# The Sayre equation and its two-species extension

## Conventions and claim

**What $F$ means.** A crystal has lattice vectors $\mathbf L$, cell volume $V$ and a real periodic electron density $\rho$. The reciprocal-lattice vectors $\mathbf h,\mathbf k$ carry no factor $2\pi$, so $\mathbf h\cdot\mathbf L$ is an integer. With $s=|\mathbf h|$ and $\chi(x)=\exp(2\pi i x)$,

$$F(\mathbf h)=\int_{\rm cell}\rho(\mathbf r)\,\chi(\mathbf h\cdot\mathbf r)\,d^3r,\qquad \rho(\mathbf r)=\frac1V\sum_{\mathbf k}F(\mathbf k)\,\chi(-\mathbf k\cdot\mathbf r).\tag{1}$$

**Which terms the sums contain.** Define a quadratic and a cubic sum of structure factors,

$$G(\mathbf h)=\frac1V\sum_{\mathbf k}F(\mathbf k)F(\mathbf h-\mathbf k),\qquad T(\mathbf h)=\frac1V\sum_{\mathbf k}F(\mathbf k)G(\mathbf h-\mathbf k).\tag{2}$$

Both run over the whole reciprocal lattice. For $\mathbf h\ne0$ the terms $\mathbf k=0$ and $\mathbf k=\mathbf h$ contribute $2F(0)F(\mathbf h)/V$ to $G$, where $F(0)$ is the number of electrons in the cell.

**What is squared.** The density is a sum of atomic profiles $\rho_j$ centred at $\mathbf r_j+\mathbf L$, with $j$ running over one cell. Each profile has three transforms, taken over all space:

$$\{f_j,\;g_j,\;t_j\}(\mathbf h)=\int\{\rho_j,\;\rho_j^2,\;\rho_j^3\}(\mathbf r)\,\chi(\mathbf h\cdot\mathbf r)\,d^3r.\tag{3}$$

The power is taken before the transform, so $g$ is the transform of the squared atom.

**What is to be shown.** For equal atoms that do not overlap, the Sayre equation holds wherever $g\neq0$:

$$F(\mathbf h)=\frac{f(\mathbf h)}{g(\mathbf h)\,V}\sum_{\mathbf k}F(\mathbf k)F(\mathbf h-\mathbf k).\tag{4}$$

For two species X and Y it is replaced by Woolfson's equation,

$$F(\mathbf h)=A(\mathbf h)\,G(\mathbf h)+B(\mathbf h)\,T(\mathbf h),\tag{5}$$

with coefficients that do not depend on the atomic positions.

**The Gaussian atom.** The profile $Z(p/\pi)^{3/2}\exp(-pr^2)$ holds $Z$ electrons. Both routes use the integral

$$\int_{-\infty}^{\infty}e^{-\alpha x^2}\chi(qx)\,dx=\sqrt{\pi/\alpha}\;e^{-\pi^2q^2/\alpha},\qquad\alpha>0,\tag{6}$$

and the abbreviations

$$\gamma_1=e^{-\pi^2s^2/p},\qquad\gamma_2=\Big(\frac{p}{2\pi}\Big)^{3/2}e^{-\pi^2s^2/2p},\qquad\gamma_3=\frac{(p/\pi)^3}{3^{3/2}}\,e^{-\pi^2s^2/3p}.\tag{7}$$

## First route: powers of the density in direct space

**At "the atoms are resolved".** Let each profile be bounded and vanish outside a sphere of radius $R_j$. Let any two distinct centres in the crystal be farther apart than the sum of their radii. This includes an atom and its own lattice translates.

**At "by the convolution theorem".** A bounded density is square-integrable over the cell. By Parseval's theorem $\sum|F|^2$ is finite, and the Cauchy–Schwarz inequality then makes the sum $G$ absolutely convergent. The series in (1) converges in the mean square, so it may be integrated term by term against any bounded function. Replace one factor of $\rho^2$ by that series:

$$\int_{\rm cell}\rho^2\chi(\mathbf h\cdot\mathbf r)\,d^3r=\frac1V\sum_{\mathbf k}F(\mathbf k)\int_{\rm cell}\rho\,\chi\big((\mathbf h-\mathbf k)\cdot\mathbf r\big)\,d^3r=G(\mathbf h).\tag{8}$$

Thus $G$ is the structure factor of $\rho^2$, and its factor $1/V$ comes from the one series that was inserted. Replacing one factor of $\rho^3=\rho\cdot\rho^2$ in the same way shows that $T$ is the structure factor of $\rho^3$. No property of atoms has entered so far.

**At "the squared structure has the same sites".** At any point at most one profile differs from zero. Every product of profiles on different centres therefore vanishes, and for $n=1,2,3$

$$\rho(\mathbf r)^n=\sum_j\sum_{\mathbf L}\rho_j(\mathbf r-\mathbf r_j-\mathbf L)^n.\tag{9}$$

**From one cell to all space.** Multiply (9) by $\chi(\mathbf h\cdot\mathbf r)$, integrate over the cell, and substitute $\mathbf r'=\mathbf r-\mathbf r_j-\mathbf L$ in each term. The shifted cells tile all space and $\chi(\mathbf h\cdot\mathbf L)=1$, so the sum over $\mathbf L$ becomes one of the integrals (3):

$$\{F,\;G,\;T\}(\mathbf h)=\sum_j\{f_j,\;g_j,\;t_j\}(\mathbf h)\,\chi(\mathbf h\cdot\mathbf r_j).\tag{10}$$

**At "divide the two equations".** For equal atoms (10) reads $F=fS$ and $G=gS$, with $S=\sum_j\chi(\mathbf h\cdot\mathbf r_j)$. Cross-multiplication gives $gF=fG$, which avoids dividing by $S$ and so covers absent reflections too. Division by $g$ gives (4). The ratio $f/g$ is a volume, as it must be to cancel $V$.

**Why one factor cannot serve two species.** Let $S_X$ and $S_Y$ be the sums of $\chi(\mathbf h\cdot\mathbf r_j)$ over each species. For any trial factor $\theta$,

$$F-\theta G=(f_X-\theta g_X)S_X+(f_Y-\theta g_Y)S_Y.$$

Take $\mathbf h\ne0$ and an arrangement with both sums nonzero. A small shift of all Y atoms along $\mathbf h$ keeps the atoms resolved, turns the phase of $S_Y$ and leaves $S_X$ unchanged. If the right side is to stay zero, both brackets must vanish. A factor independent of the positions therefore requires $f_X/g_X=f_Y/g_Y$. When these ratios differ, a further term is needed.

**Where the cubic term comes from.** The cube supplies a second adjustable coefficient. By (10), equation (5) holds for every resolved arrangement if

$$f_X=Ag_X+Bt_X,\qquad f_Y=Ag_Y+Bt_Y.$$

Provided that $D=g_Xt_Y-g_Yt_X$ is not zero, Cramer's rule gives

$$A=\frac{f_Xt_Y-f_Yt_X}{D},\qquad B=\frac{g_Xf_Y-g_Yf_X}{D}.\tag{11}$$

**The coefficients for Gaussians.** The $n$th power of the Gaussian atom is $Z^n(p/\pi)^{3n/2}\exp(-npr^2)$. Applying (6) along each Cartesian axis with $\alpha=np$ gives $f=Z\gamma_1$, $g=Z^2\gamma_2$ and $t=Z^3\gamma_3$. Hence

$$\frac fg=\frac{\gamma_1}{Z\gamma_2}=\frac1Z\Big(\frac{2\pi}{p}\Big)^{3/2}e^{-\pi^2s^2/2p}.\tag{12}$$

For two species with a common $p$, the determinant is $D=Z_X^2Z_Y^2(Z_Y-Z_X)\gamma_2\gamma_3$, which is nonzero at every $s$ when $Z_X\ne Z_Y$. Then (11) becomes

$$A=\frac{Z_X+Z_Y}{Z_XZ_Y}\Big(\frac{2\pi}{p}\Big)^{3/2}e^{-\pi^2s^2/2p},\qquad B=-\frac{3^{3/2}}{Z_XZ_Y}\Big(\frac{\pi}{p}\Big)^{3}e^{-2\pi^2s^2/3p}.\tag{13}$$

A Gaussian has no finite radius and so does not meet the premise behind (9). The second route finds the remainder that this leaves in (4) and (5).

## Second route: summing the reciprocal lattice

**The starting point.** This route forms no power of the density and uses none of (8) to (13). It takes the structure factor of Gaussian atoms with a common exponent,

$$F(\mathbf h)=\sum_jZ_j\,\Phi_{p,\mathbf r_j}(\mathbf h),\qquad\Phi_{\alpha,\mathbf u}(\mathbf h)=e^{-\pi^2s^2/\alpha}\chi(\mathbf h\cdot\mathbf u),\tag{14}$$

and carries out the sums (2) term by term. The centres are distinct, and no lower limit is placed on their separation.

**One product of two terms.** Each term of $G$ is a sum over $\mathbf k$ of the form $\Phi_{\alpha,\mathbf u}(\mathbf k)\,\Phi_{\beta,\mathbf v}(\mathbf h-\mathbf k)$. The exponents are kept different because the cubic sum will need that. Put $\mu=\alpha\beta/(\alpha+\beta)$ and $\mathbf k_0=\alpha\mathbf h/(\alpha+\beta)$. Completing the square gives

$$\frac{|\mathbf k|^2}{\alpha}+\frac{|\mathbf h-\mathbf k|^2}{\beta}=\frac{|\mathbf k-\mathbf k_0|^2}{\mu}+\frac{s^2}{\alpha+\beta}.$$

The product is therefore

$$e^{-\pi^2s^2/(\alpha+\beta)}\,\chi(\mathbf h\cdot\mathbf v)\;e^{-\pi^2|\mathbf k-\mathbf k_0|^2/\mu}\,\chi\big(\mathbf k\cdot(\mathbf u-\mathbf v)\big).$$

As a function of $\mathbf k$ this is a Gaussian envelope about $\mathbf k_0$ times a wave set by the vector between the centres.

**At "replace the sum by an integral".** For a smooth function $\varphi$ that decays like a Gaussian, Poisson's summation formula states

$$\frac1V\sum_{\mathbf k}\varphi(\mathbf k)=\sum_{\mathbf L}\int\varphi(\mathbf q)\,\chi(\mathbf q\cdot\mathbf L)\,d^3q.\tag{15}$$

The plain integral is the term $\mathbf L=0$; here all terms are kept. With $\mathbf d=\mathbf u+\mathbf L-\mathbf v$, a shift of the variable and three uses of (6) give

$$\int e^{-\pi^2|\mathbf q-\mathbf k_0|^2/\mu}\chi(\mathbf q\cdot\mathbf d)\,d^3q=\Big(\frac\mu\pi\Big)^{3/2}e^{-\mu d^2}\chi(\mathbf k_0\cdot\mathbf d).$$

The phases combine as $\mathbf h\cdot\mathbf v+\mathbf k_0\cdot\mathbf d=\mathbf h\cdot\mathbf w$, where $\mathbf w=[\alpha(\mathbf u+\mathbf L)+\beta\mathbf v]/(\alpha+\beta)$. The result is a composition rule:

$$\frac1V\sum_{\mathbf k}\Phi_{\alpha,\mathbf u}(\mathbf k)\,\Phi_{\beta,\mathbf v}(\mathbf h-\mathbf k)=\Big(\frac\mu\pi\Big)^{3/2}\sum_{\mathbf L}e^{-\mu d^2}\,\Phi_{\alpha+\beta,\mathbf w}(\mathbf h).\tag{16}$$

**At "the cross terms cancel".** Set $\alpha=\beta=p$, so that $\mu=p/2$. Let $j$ run over one cell, and let $l$ run over all atoms of the crystal, which absorbs the sum over $\mathbf L$. With $d_{jl}=|\mathbf r_j-\mathbf r_l|$,

$$G=\gamma_2\sum_{j,l}Z_jZ_l\,e^{-pd_{jl}^2/2}\,\chi\Big(\mathbf h\cdot\frac{\mathbf r_j+\mathbf r_l}{2}\Big).\tag{17}$$

Interference among the terms of the $\mathbf k$ sum thus reduces a pair of different atoms by the factor $\exp(-pd_{jl}^2/2)$. What survives has the phase of a scatterer at their midpoint.

**The cubic sum by the same rule.** Equation (17) is an absolutely convergent sum of terms $\Phi$ with exponent $2p$. Apply (16) again with $\alpha=p$ for a third atom $m$ and $\beta=2p$ for the midpoint, so that $\mu=2p/3$. The new centre is the centroid of the three atoms. The constant factors multiply to $(p/2\pi)^{3/2}(2p/3\pi)^{3/2}=(p/\pi)^3/3^{3/2}$. Apollonius' theorem for the median of a triangle gives

$$\frac{d_{jl}^2}{2}+\frac23\Big|\mathbf r_m-\frac{\mathbf r_j+\mathbf r_l}{2}\Big|^2=\frac{d_{jl}^2+d_{jm}^2+d_{lm}^2}{3}.$$

With $m$ also running over the crystal,

$$T=\gamma_3\sum_{j,l,m}Z_jZ_lZ_m\,e^{-p(d_{jl}^2+d_{jm}^2+d_{lm}^2)/3}\,\chi\Big(\mathbf h\cdot\frac{\mathbf r_j+\mathbf r_l+\mathbf r_m}{3}\Big).\tag{18}$$

**Separating the self terms.** Define $M_n=\sum_jZ_j^n\,\chi(\mathbf h\cdot\mathbf r_j)$. The terms $l=j$ of the sum in (17) add up to $M_2$, and the terms $l=m=j$ in (18) add up to $M_3$. Call the rest of each sum $\Delta_2$ and $\Delta_3$. Then

$$F=\gamma_1M_1,\qquad G=\gamma_2(M_2+\Delta_2),\qquad T=\gamma_3(M_3+\Delta_3).\tag{19}$$

**Equal atoms.** Here $M_2=ZM_1$, and (19) gives

$$F=\frac{\gamma_1}{Z\gamma_2}\,G-\frac{\gamma_1}{Z}\,\Delta_2.\tag{20}$$

This is the Sayre equation with the factor (12), now with its overlap remainder.

**Two species without a determinant.** Every atom satisfies $(Z_j-Z_X)(Z_j-Z_Y)=0$. Multiply by $Z_j\chi(\mathbf h\cdot\mathbf r_j)$ and sum over the cell:

$$Z_XZ_YM_1=(Z_X+Z_Y)M_2-M_3.$$

Inserting (19) gives

$$F=\frac{Z_X+Z_Y}{Z_XZ_Y}\frac{\gamma_1}{\gamma_2}\,G-\frac{\gamma_1}{Z_XZ_Y\gamma_3}\,T-\gamma_1\frac{(Z_X+Z_Y)\Delta_2-\Delta_3}{Z_XZ_Y}.\tag{21}$$

By (7), the coefficients of $G$ and $T$ are the $A$ and $B$ of (13). The two routes agree.

**How large the remainders can be.** Take all $Z_j>0$ and define the neighbour sums

$$\eta_j(\tau)=\sum_{l\ne j}Z_l\,e^{-\tau pd_{jl}^2}.$$

Replace each phase factor in $\Delta_2$ and $\Delta_3$ by its modulus, 1. In $\Delta_3$, the terms in which one of $l,m$ equals $j$ give $2Z_j^2\eta_j(2/3)$. In the terms where neither equals $j$, use $\exp(-pd_{lm}^2/3)\le1$, after which the sums over $l$ and $m$ factorise. Therefore

$$|\Delta_2|\le b_2=\sum_jZ_j\,\eta_j(\tfrac12),\qquad|\Delta_3|\le b_3=\sum_jZ_j\big[2Z_j\,\eta_j(\tfrac23)+\eta_j(\tfrac13)^2\big],\tag{22}$$

and

$$|F-AG-BT|\le\gamma_1\varepsilon,\qquad\varepsilon=\frac{(Z_X+Z_Y)\,b_2+b_3}{Z_XZ_Y}.\tag{23}$$

The numbers $b_2$, $b_3$ and $\varepsilon$ do not depend on $\mathbf h$. At fixed positions each $\eta_j$ is a convergent sum of decaying exponentials in $p$, so they tend to zero as $p\to\infty$. For Gaussian atoms this limit is the meaning of "resolved".

## Both equations in a model of quartz

**The cell and the model.** The hexagonal cell of α-quartz, SiO₂, has $a$ = 4.9137 Å and $c$ = 5.4047 Å (compiled values, Sutter 2016), so $V=\sqrt3\,a^2c/2$ = 113.0 Å³. Take neutral atoms, with $Z_X$ = 14 for silicon and $Z_Y$ = 8 for oxygen, in space group $P3_121$. The three silicon atoms lie at the fractional coordinates

$$(x_0,0,\tfrac13),\quad(0,x_0,\tfrac23),\quad(-x_0,-x_0,0),$$

and the six oxygen atoms at

$$(x,y,z),\quad(-y,x-y,z+\tfrac13),\quad(y-x,-x,z+\tfrac23),$$

$$(y,x,-z),\quad(x-y,-y,\tfrac23-z),\quad(-x,y-x,\tfrac13-z).$$

The coordinates are assumed round values: $x_0$ = 0.47, $x$ = 0.41, $y$ = 0.27, $z$ = 0.21. Both species are given a Gaussian profile with an assumed exponent $p$ = 8 Å⁻². The results below belong to this model.

**Coefficients and bounds.** At $s=0$, (13) gives $A$ = 0.137 Å³ and $B$ = −0.00281 Å⁶. Atoms of one species are related by symmetry and share their neighbour sums. These give $b_2$ = 0.0869, $b_3$ = 0.143 and $\varepsilon$ = 0.0184.

**Reflections with real structure factors.** For $(n\,0\,0)$, where $s=2n/(\sqrt3\,a)$, the listed positions give

$$S_X=1+2\cos2\pi nx_0,\qquad S_Y=2\,[\cos2\pi nx+\cos2\pi ny+\cos2\pi n(x-y)].$$

For $(0\,0\,n)$ with $n$ a multiple of 3, they give $S_X=3$ and $S_Y=6\cos2\pi nz$, at $s=n/c$. In either case $M_1=Z_XS_X+Z_YS_Y$, and $M_2$ and $M_3$ follow with the squares and cubes of the electron numbers.

The table lists four quantities divided by $\gamma_1$, with $\Delta_2$ and $\Delta_3$ left out. They are the structure factor, $M_1$; the right side of (4) with the silicon factor, $M_2/Z_X$; and the two terms of (5), $(Z_X+Z_Y)M_2/(Z_XZ_Y)$ and $-M_3/(Z_XZ_Y)$.

| Reflection | $s$ (Å⁻¹) | Structure factor | Sayre, silicon factor | Woolfson, quadratic | Woolfson, cubic |
|---|---|---|---|---|---|
| 1 0 0 | 0.235 | -18.82 | -16.54 | -45.49 | 26.67 |
| 2 0 0 | 0.470 | 28.35 | 33.36 | 91.73 | -63.38 |
| 0 0 3 | 0.555 | 9.14 | 23.22 | 63.87 | -54.72 |
| 0 0 12 | 2.22 | -5.62 | 14.79 | 40.67 | -46.29 |

The last two columns add up to the structure factor. By (23), overlap changes their sum by at most $\varepsilon$, which is 0.33 percent of the weakest structure factor listed, that of 0 0 12. For that reflection $M_1$ is negative while $M_2$ is positive and exceeds $b_2$. The quadratic sum with any positive factor therefore gives the wrong sign.

Would the oxygen factor, or another oxygen position, rescue the Sayre equation? The plot follows 0 0 12 as $z$ varies, with the silicon atoms fixed and $\Delta_2$ and $\Delta_3$ left out: the silicon factor gives $M_2/Z_X$, which has the right mean but too small a swing, while the oxygen factor gives $M_2/Z_Y$, which has the right swing but lies too high by 31.5. Neither follows $M_1$ below zero near the model value $z$ = 0.21, whereas the two terms of (5) add up to $M_1$ at every $z$.

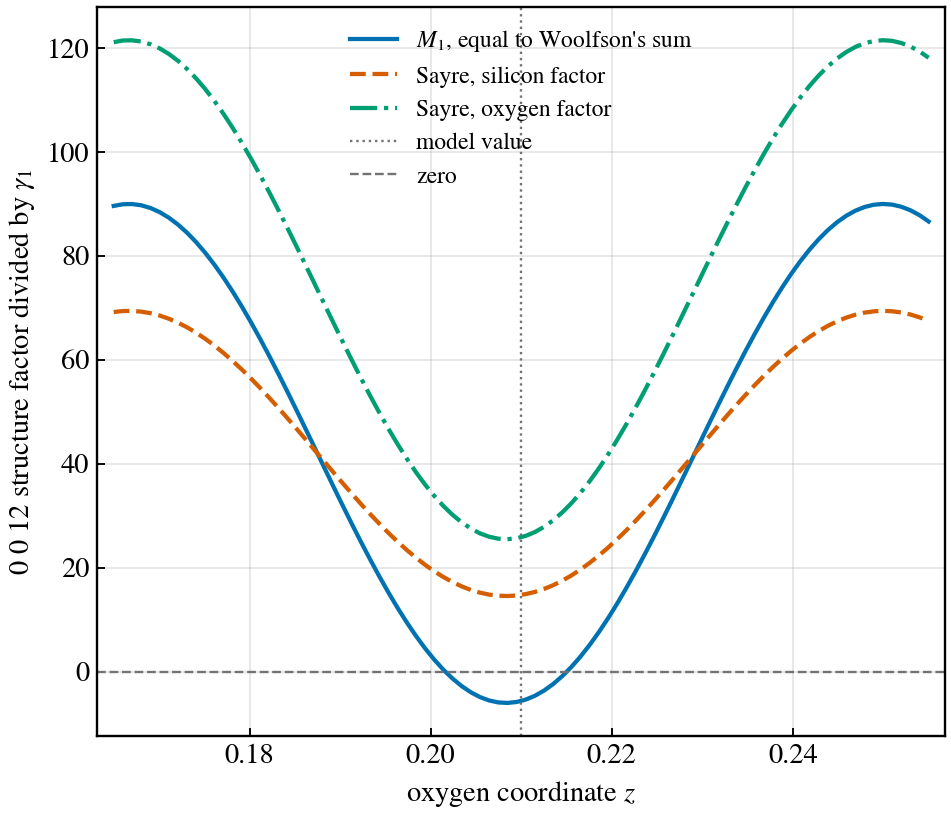

**A reflection with a complex structure factor.** For 1 1 1, summing over the nine positions gives a phase difference of 41.8° between $M_2$ and $M_1$. Overlap can turn the phase of $G$ by at most $\arcsin(b_2/|M_2|)$ = 0.022°, so no real factor converts $G$ into $F$. With the cubic term included, the phase error is at most $\arcsin(\varepsilon/|M_1|)$ = 0.074°.

## What each route assumes

**Common to both.** The density is periodic and is a sum of known atomic profiles. The structure factors are on the absolute scale of (1): multiplying all of them by a constant $\lambda$ multiplies $G$ by $\lambda^2$ and $T$ by $\lambda^3$. Any smearing by atomic displacements belongs to the profile. A factor $\exp(-B_{\rm iso}s^2/4)$ on a Gaussian form factor replaces $1/p$ by $1/p+B_{\rm iso}/4\pi^2$. If $B_{\rm iso}$ is the same for all atoms, they keep a common exponent, and (12) and (13) hold with its new value.

**Complete sums, in both.** Equations (8) and (15) use every reciprocal-lattice point. The range that matters for the quadratic sum $G$ can be read from its self term in the second route, whose integrand is proportional to $\exp(-2\pi^2|\mathbf q-\mathbf h/2|^2/p)$. Radial integration shows that a sphere of radius $K$ about $\mathbf h/2$ holds the fraction

$$\operatorname{erf}\xi-\frac{2\xi}{\sqrt\pi}\,e^{-\xi^2},\qquad\xi=\pi K\sqrt{2/p},$$

of that integral. In the quartz model a fraction of 0.99 requires $K$ = 1.52 Å⁻¹. At a fixed fraction $K$ grows as $\sqrt p$, so sharper atoms reduce the overlap but spread the sum $G$ over more reflections.

**The first route alone.** It assumes bounded profiles of finite radius that do not overlap, with $g\ne0$ for (4) and $D\ne0$ for (5). It uses neither a particular shape, nor spherical symmetry, nor positivity. Atoms of one species must have the same profile in the same orientation. The separation premise cannot be dropped: placing a second identical atom on every site doubles $F$ and quadruples $G$, while $f/g$ stays the same. Under these premises (4) and (5) have no remainder.

**The second route alone.** It assumes Gaussian form factors with a common exponent, which permit the completed square, Poisson's formula and the elimination through a polynomial in $Z_j$. The identities (20) and (21) hold at any separation. Positive $Z_j$ enter in the bounds (22), and distinct centres make those bounds vanish as $p\to\infty$. The first route thus leaves the shape free and restricts the distances, while the second fixes the shape and gives the remainder at any distances.